## Energy release rate of a pressurised blister

**Premises.** A thin elastic film is bonded to a rigid, flat substrate except over a disc of radius $a$. Gas admitted through a port in the substrate acts on the whole detached disc with a uniform excess pressure $p$ over the pressure above the film. The film is clamped at $r=a$, its slopes are small, and the blister stays circular as it grows. $V$ is the volume between the deflected film and the bonding plane. The energy release rate $G$ is the energy released per unit of newly detached area, so $G$ has the unit J/m².

Let $F$ be the elastic energy of the film, measured from the energy of the same film lying flat. The gas supply at constant pressure contributes the potential $-pV$. The total potential energy is therefore

$$\Pi = F - pV .$$

Equilibrium makes $\Pi$ stationary with respect to all displacements that respect the clamped edge. Let $\Pi(p,a)$ denote its equilibrium value on the branch that starts from the flat film at $p=0$. When $p$ changes at fixed $a$, the displacements change too, but by stationarity their change contributes nothing to first order. What remains is the explicit dependence on $p$:

$$\left(\frac{\partial \Pi}{\partial p}\right)_a = -V(p,a).$$

At $p=0$ the film is flat, so $F=0$, $V=0$ and $\Pi(0,a)=0$. This holds for a film under residual tension as well: detaching it while it stays flat and clamped leaves its strain unchanged. Integration gives

$$\Pi(p,a) = -\int_0^p V(p',a)\,dp' .$$

An advance $da$ of the edge detaches the area $2\pi a\,da$. Hence

$$G=-\frac{1}{2\pi a}\left(\frac{\partial \Pi}{\partial a}\right)_p=\frac{1}{2\pi a}\,\frac{\partial}{\partial a}\int_0^p V(p',a)\,dp' . \tag{1}$$

The pressure–volume relation at each radius thus determines $G$.

**Fixed pressure and fixed volume.** With $F=\Pi+pV$, the differential of the film energy is

$$dF=\left(\frac{\partial \Pi}{\partial a}\right)_p da - V\,dp + p\,dV+V\,dp=\left(\frac{\partial \Pi}{\partial a}\right)_p da+p\,dV .$$

Therefore $(\partial F/\partial a)_V=(\partial\Pi/\partial a)_p$. An advance at fixed volume releases energy at the same rate as one at fixed pressure, for the same state $(p,a)$.

## Power-law blisters

Suppose that

$$V=K\,p^{m}a^{q},\qquad m>-1, \tag{2}$$

where $K$ depends on neither $p$ nor $a$. Then

$$\int_0^pV\,dp'=\frac{K\,p^{m+1}a^{q}}{m+1}=\frac{pV}{m+1}.$$

Differentiation with respect to $a$ at fixed $p$ multiplies this by $q/a$. Equation (1) becomes

$$\boxed{\,G=c\,\frac{pV}{\pi a^2},\qquad c=\frac{q}{2(m+1)}\,} \tag{3}$$

It remains to find $m$ and $q$ for each way in which the film resists the pressure.

## Linear clamped plate

**Premises.** The film is an isotropic Kirchhoff plate with bending stiffness $D$. It carries no residual force, and stretching of its midplane is neglected. The deflection $w(r)$ satisfies

$$\frac{D}{r}\frac{d}{dr}\left\{r\frac{d}{dr}\left[\frac1r\frac{d}{dr}\left(r\frac{dw}{dr}\right)\right]\right\}=p .$$

Multiply by $r/D$ and integrate. The constant vanishes because no point force acts at the centre:

$$r\frac{d}{dr}\left[\frac1r\frac{d}{dr}\left(r\frac{dw}{dr}\right)\right]=\frac{pr^2}{2D}.$$

Division by $r$ and a second integration give

$$\frac1r\frac{d}{dr}\left(r\frac{dw}{dr}\right)=\frac{pr^2}{4D}+C .$$

A third integration, with a finite slope at the centre, gives

$$\frac{dw}{dr}=\frac{pr^3}{16D}+\frac{Cr}{2}.$$

The clamped edge requires $dw/dr=0$ at $r=a$, so $C=-pa^2/(8D)$. With $w(a)=0$ the last integration yields

$$w=\frac{p\,(a^2-r^2)^2}{64D}.$$

The volume follows with the substitution $y=a^2-r^2$:

$$V=2\pi\int_0^a w\,r\,dr=\frac{\pi p}{64D}\int_0^{a^2}y^2\,dy=\frac{\pi p a^6}{192D}.$$

Here $m=1$ and $q=6$, so equation (3) gives $c=3/2$ and

$$G=\frac32\frac{pV}{\pi a^2}=\frac{p^2a^4}{128D}.$$

## Membrane under constant residual tension

**Premises.** The film has no bending stiffness. It carries an equal-biaxial residual tension $N_0>0$, a force per unit length, and the change of tension caused by the deflection is neglected. Vertical equilibrium reads

$$\frac{N_0}{r}\frac{d}{dr}\left(r\frac{dw}{dr}\right)=-p .$$

One integration with a finite slope at the centre gives $dw/dr=-pr/(2N_0)$. With $w(a)=0$,

$$w=\frac{p\,(a^2-r^2)}{4N_0},\qquad V=2\pi\int_0^a w\,r\,dr=\frac{\pi p a^4}{8N_0}.$$

Here $m=1$ and $q=4$, so $c=1$ and

$$G=\frac{pV}{\pi a^2}=\frac{p^2a^2}{8N_0}.$$

## Initially stress-free stretching membrane

**Premises.** The film has no bending stiffness and no residual stress. It is isotropic and linearly elastic in its plane, with two-dimensional stiffness $Y$ (force per length; for a continuum film, Young's modulus times thickness) and Poisson ratio $\nu$. A prime denotes $d/dr$, and $u$ is the radial displacement. The strains for small strain and moderate rotation are

$$\varepsilon_r=u'+\tfrac12 w'^2,\qquad \varepsilon_\theta=\frac ur .$$

The radial and hoop tensions $N$ and $N_\theta$ obey

$$Y\varepsilon_r=N-\nu N_\theta,\qquad Y\varepsilon_\theta=N_\theta-\nu N .$$

**Equilibrium.** In-plane balance gives $N_\theta=(rN)'=N+rN'$. Vertical balance of a disc of radius $r$ gives

$$N w'=-\frac{pr}{2}. \tag{4}$$

**Compatibility.** Since $u=r\varepsilon_\theta$, the strains satisfy $\varepsilon_r-(r\varepsilon_\theta)'=\tfrac12w'^2$. Insert the elastic law:

$$N-\nu N_\theta-(rN_\theta)'+\nu(rN)'=\tfrac12Yw'^2 .$$

The two terms in $\nu$ cancel because $(rN)'=N_\theta$. With $N_\theta=N+rN'$ and equation (4),

$$r^2N''+3rN'=-\frac{Yp^2r^2}{8N^2}. \tag{5}$$

The clamped edge has $u(a)=0$, hence $N_\theta=\nu N$ there, or

$$aN'(a)+(1-\nu)N(a)=0 .$$

At the centre $N$ is finite and smooth.

**Scaling.** Set $r=a\rho$ and $N=(Yp^2a^2)^{1/3}\,n(\rho)$. Both sides of equation (5) acquire the factor $(Yp^2a^2)^{1/3}$, which cancels:

$$\rho^2\frac{d^2n}{d\rho^2}+3\rho\frac{dn}{d\rho}=-\frac{\rho^2}{8n^2},\qquad \left[\frac{dn}{d\rho}+(1-\nu)n\right]_{\rho=1}=0 . \tag{6}$$

Neither $p$, $a$ nor $Y$ remains, so $\nu$ is the sole parameter of $n(\rho)$. Integrating the volume by parts, with $w(a)=0$, and using equation (4) gives

$$V=2\pi\int_0^a w\,r\,dr=-\pi\int_0^a r^2w'\,dr=\frac{\pi p}{2}\int_0^a\frac{r^3}{N}\,dr .$$

In scaled variables this is

$$V=\frac{\pi}{2}J\left(\frac{p\,a^{10}}{Y}\right)^{1/3},\qquad J=\int_0^1\frac{\rho^3}{n}\,d\rho . \tag{7}$$

Here $m=1/3$ and $q=10/3$. Equation (3) gives

$$c=\frac{10/3}{2\,(4/3)}=\frac54,\qquad G=\frac54\frac{pV}{\pi a^2}.$$

## The three laws together

| Film response | $V$ proportional to | $c$ | $G$ at fixed $p$ proportional to |
|---|---|---|---|
| Linear clamped plate | $p\,a^6$ | $3/2$ | $a^4$ |
| Stress-free stretching membrane | $p^{1/3}a^{10/3}$ | $5/4$ | $a^{4/3}$ |
| Constant residual tension | $p\,a^4$ | $1$ | $a^2$ |

The last column follows from $G\propto V/a^2$ at fixed $p$. Let the interface have a toughness $\Gamma$ that does not depend on $a$, and let growth begin at $G=\Gamma$. In all three cases $G$ rises with $a$, so a small advance at fixed pressure makes $G$ exceed $\Gamma$: growth at fixed pressure is unstable.

All three curves rise through the line $G=\Gamma$, most steeply for the clamped plate and least steeply for the stress-free stretching membrane. Plotted is $G/\Gamma$ against $a/a_c$, where $a_c$ is the radius at which growth begins; for each film the pressure, the elastic properties and $\Gamma$ are held fixed.

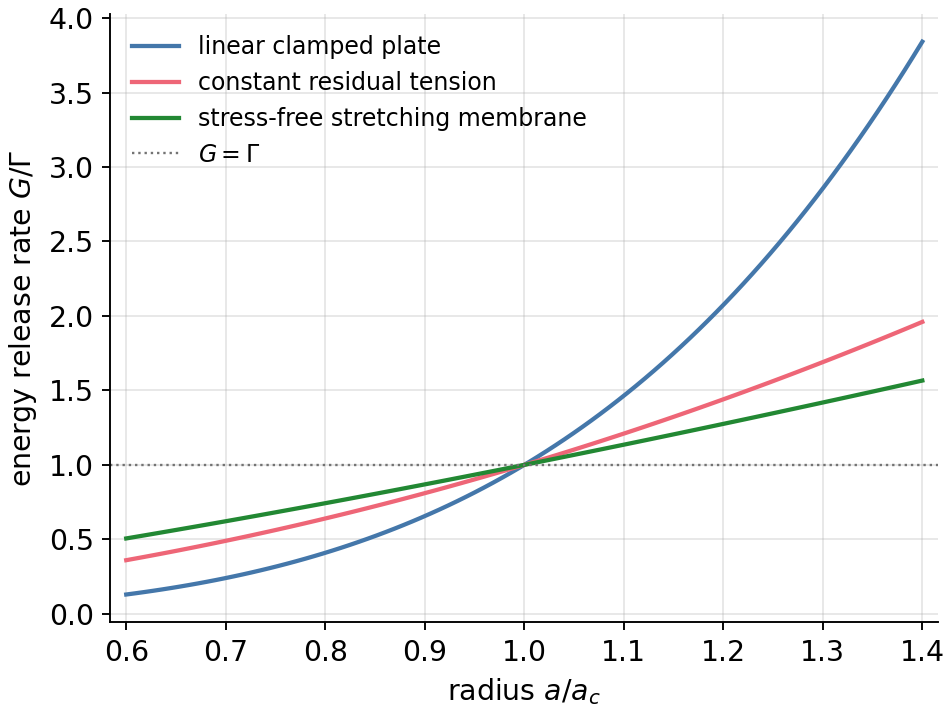

## Solving the stretching membrane

A numerical volume requires $J$. Write $n=b\,g(s)$ with $s=\lambda\rho^2$, $g(0)=1$ and $\lambda=1/(32b^3)$. For any function of $s$, $\rho\,d/d\rho=2s\,d/ds$, and equation (6) becomes

$$s\frac{d^2g}{ds^2}+2\frac{dg}{ds}=-\frac1{g^2}. \tag{8}$$

Insert the series $g=\sum_k g_ks^k$ and $g^{-2}=\sum_k q_ks^k$, with $g_0=q_0=1$. Equating powers of $s$ in equation (8) gives

$$g_{k+1}=-\frac{q_k}{(k+1)(k+2)} .$$

The identity $g\,(g^{-2})'=-2g'g^{-2}$, where primes on functions of $s$ denote $d/ds$, supplies the other coefficients:

$$q_k=-\frac1k\sum_{j=1}^{k}(k+j)\,g_j\,q_{k-j},\qquad k\ge1 .$$

The first terms are $g=1-\tfrac12s-\tfrac16s^2-\dots$. The edge condition fixes $\lambda$, and then $b$ and $J$:

$$2\lambda g'(\lambda)+(1-\nu)g(\lambda)=0,\qquad b=(32\lambda)^{-1/3},\qquad J=\frac1{2\lambda^2b}\int_0^\lambda\frac{s}{g}\,ds . \tag{9}$$

**A second route to $G$.** The potential energy is $\Pi=2\pi\int_0^a(W-pw)\,r\,dr$, where $W=\tfrac12(N\varepsilon_r+N_\theta\varepsilon_\theta)$. When the edge moves by $da$, the upper limit contributes $2\pi aW\,da$, because $w(a)=0$. The displacements must vanish at the new edge, so at the old edge they change by $-u'\,da$ and $-w'\,da$. The boundary terms of the variation then give

$$\left(\frac{\partial\Pi}{\partial a}\right)_p=2\pi a\left[W-Nu'-Nw'^2\right]_{r=a}.$$

At the edge $\varepsilon_\theta=0$, so $W=\tfrac12N\varepsilon_r$, and $u'=\varepsilon_r-\tfrac12w'^2$. Therefore

$$G=\tfrac12N\left(\varepsilon_r+w'^2\right)_{r=a},\qquad \varepsilon_r(a)=\frac{(1-\nu^2)N(a)}{Y}. \tag{10}$$

This expression uses edge values and provides a check on the factor $5/4$.

## Illustration: a graphene membrane on SiO₂

Consider a model graphene sheet on a flat SiO₂ surface, treated as an initially stress-free membrane without bending stiffness. Its assumed two-dimensional stiffness is $Y=$ 300 N/m and its assumed Poisson ratio is $\nu=$ 0.2. Growth of the blister begins at the given excess pressure $p=$ 0.5 MPa and radius $a=$ 2 µm.

With the series for $g$ carried through $s^{12}$, equation (9) gives $\lambda=$ 0.420, $b=$ 0.421 and $J=$ 0.709. Equation (7) then gives a volume $V$ of 1.33 µm³.

By equation (4), the height at the centre is

$$w(0)=\int_0^a\frac{pr}{2N}\,dr=\frac12\left(\frac{pa^4}{Y}\right)^{1/3}\frac{1}{2\lambda b}\int_0^\lambda\frac{ds}{g},$$

which evaluates to 202 nm. The square of the edge slope, $[pa/(2N(a))]^2$, is 0.056; this is the size of the quantity taken as small beside 1 in the small-slope premise.

At the onset of growth $\Gamma=G$, so the toughness of the model interface is

$$\Gamma=\frac54\,\frac{pV}{\pi a^2},$$

which evaluates to 0.0662 J/m². The edge formula (10) gives 0.0662 J/m² for the same blister.